Hi Nomvula,

For the ground-state energy of your model dimer (one electron on two Holstein sites, $g=1.87$, slow phonons), use second order in $g$: it's the lowest white dot in (a). If you scan $g$, switch to the adiabatic classical formula where the green curve drops below the blue. Lang-Firsov never wins in that panel. It gets its turn in (b), where the phonon energy is $4t$, with $t$ the hopping: use it only between the crossing where orange drops below blue and the one where green drops below orange.

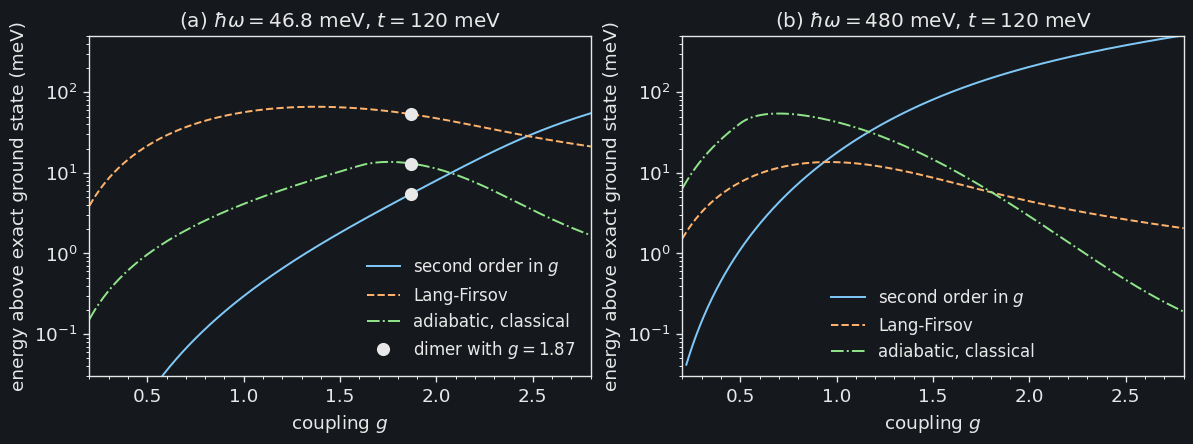

The second switch in (b) surprised me: classical lattice coordinates end up winning even with fast phonons. The reason is a virtual hop. At strong coupling, an electron that jumps before the lattice responds pays $2g^2\hbar\omega$, and the excursion lowers the energy by $t^2/(2g^2\hbar\omega)$. The classical formula has this term; plain Lang-Firsov doesn't. At $g=2.8$ in (b) it is $120^2/(2\cdot 2.8^2\cdot 480)\approx 1.9$ meV. Compare that with the height of the orange curve at the right edge: the missing hop is nearly its whole error.

So for your scan in (a), you need just two formulas and one switching point, which you can read off the $g$ axis.

Best,
Tomasz